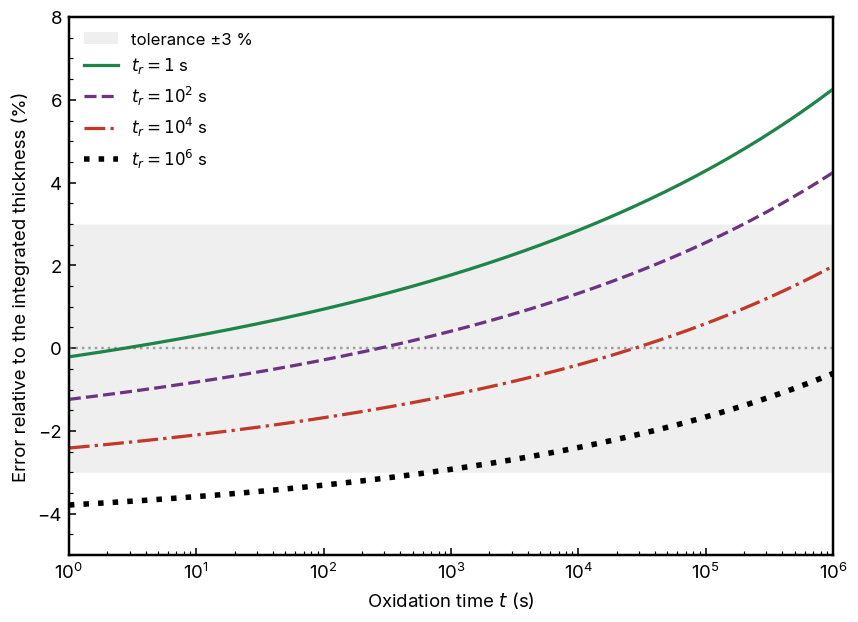

**The need.** A small controller must report the thickness $X$ of an oxide film growing on a metal, from 1 s to $10^6$ s (about twelve days) after the start. It can manage one logarithm and one division per reading. Its formula may deviate by at most 3 % from a full numerical integration of the growth model. Choose the one free setting, the reference time $t_r$.

**The model.** Ions enter the film over an energy barrier, which the electric field in the film lowers. The thinner the film, the stronger the field, so

$$\frac{dX}{dt}=u_0\,e^{X_1/X},$$

with a length $X_1=23.21$ nm and a rate $u_0=2.64\times10^{-15}$ nm/s. These follow from round parameters at 300 K that stand for no particular metal. While $X$ is much smaller than $X_1$, the solution is close to

$$\frac{X_1}{X}=\ln\frac{X^2}{X_1u_0t}.$$

The unknown $X$ stands on both sides. The controller avoids this by replacing $X^2$ inside the logarithm with a constant $X_r^2$, where $X_r$ is the integrated thickness at time $t_r$. Each curve shows the error for one choice of $t_r$.

**Why every curve climbs.** As the film thickens, the true $X^2$ grows while the frozen $X_r^2$ stays put. The formula's logarithm misses this growth, so it falls too fast with time, and the predicted thickness rises too fast. A later $t_r$ means a larger $X_r$, hence a larger logarithm and a smaller predicted thickness: the whole curve moves down. Choosing $t_r$ means deciding how to share the error between the two ends.

**Test the candidates.** Follow each curve across the grey band. Only one stays inside from edge to edge.

The purple dashed curve shows what a failure costs. Read the time at which it leaves the band and compare it with $10^6$ s. The stretch outside looks short on the logarithmic axis, yet it covers about four fifths of the running time.

The survivor is the red curve, $t_r=10^4$ s. It starts at about −2.4 % and ends at about +2.0 %, so the tighter margin, 0.6 percentage points, is at the start.

**How exactly must $t_r$ be set?** Neighbouring curves tell you how far the ends move.

- *Earlier $t_r$:* from red to purple, $t_r$ drops by two decades and the right-hand end rises by about 2.2 points, or 1.1 per decade. The red curve has 1.0 point to spare there, so $t_r$ may be about 0.9 decades earlier, down to roughly $1.3\times10^3$ s.
- *Later $t_r$:* from red to black, the left-hand end sinks by about 1.4 points over two decades, or 0.7 per decade. With 0.6 points to spare, $t_r$ may be almost 0.9 decades later, up to roughly $7\times10^4$ s.

The allowed window excludes $10^3$ s, the midpoint of the run on the logarithmic axis: there the final error would be about $2.0+1.1=3.1$ %. The upward bend of the curves is responsible. The film thickens more per decade late in the run, and the logarithm in the formula has become smaller, so the same absolute error in it weighs more. The best reference time therefore lies later than the midpoint.

**Could the worst error be smaller?** Make the two ends equally bad. Moving $t_r$ earlier by $d$ decades raises the left end by about $0.6d$ and the right end by $1.1d$:

$$2.4-0.6d=2.0+1.1d\quad\Rightarrow\quad d\approx0.24.$$

That gives $t_r\approx6\times10^3$ s and a worst error near 2.3 %. The gain is only 0.1 point, and the setting moves closer to one edge of its window.

**The choice.** Set $t_r=10^4$ s. The integrated thickness there is $X_r=1.09$ nm, and the controller's formula becomes

$$X=\frac{23.21\ \text{nm}}{30.6-\ln(t/\text{s})}.$$

The margin is 0.6 points at the start and 1.0 at the end, and $t_r$ itself could be wrong by a factor of about seven either way. This margin covers the shortcut in the mathematics only; how well the model describes a real film needs its own allowance.